# Weigh the atom to find the lost energy

A proton passes a neutral atom and slows down. Did it push the atom or excite its electron? The model has one harmonically bound electron (quantum 10 eV) and a proton of fixed charge. Recoil is estimated from ground-state forces. To separate the two losses, change only the atom's mass.

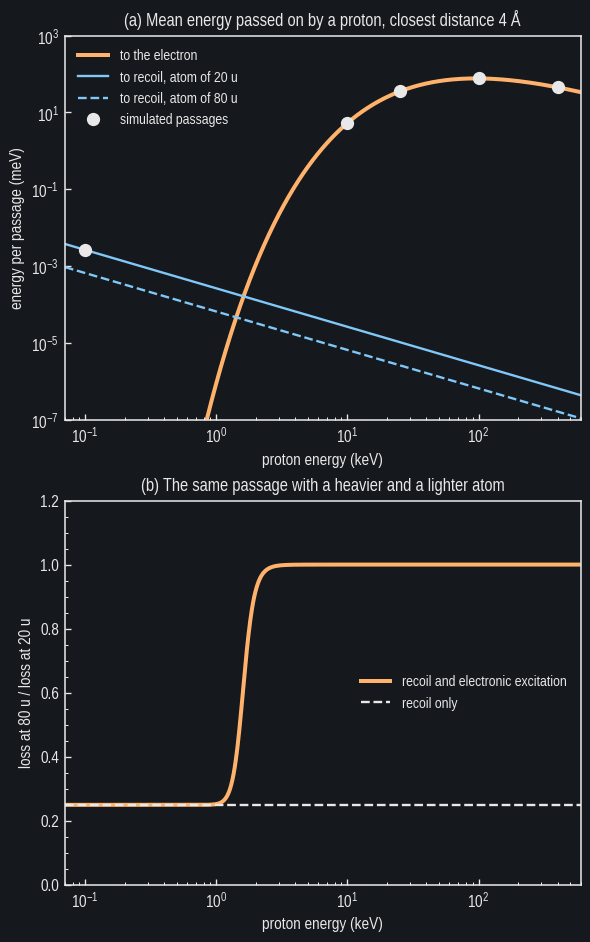

## Planning the test

**1. Why does the orange curve in (b) start on the dashed line?**

Recoil dominates there. The sideways momentum $\Delta p$ passed to the atom doesn't depend on its mass $M$, so the recoil energy $\Delta p^2/2M$ falls fourfold from 20 u to 80 u.

**2. Find where orange meets solid blue in (a). What must (b) show at that energy?**

Both losses are equal for the light atom. Only one shrinks for the heavy atom, so the ratio is $(1+\tfrac14)/(1+1)=0.625$. The steep rise passes through this value at the energy you found.

**3. A simulation slows the proton, but you don't know whether it includes electronic excitation. At which energy should you run both masses?**

Choose the start of the upper plateau in (b). Lower down, the two predicted ratios lie closer together or coincide. Higher up, the ratio separates them no better, while a recoil-only loss, falling as $1/E$ with proton energy $E$, becomes harder to resolve numerically. A ratio near 1 reveals excitation; one quarter means recoil alone.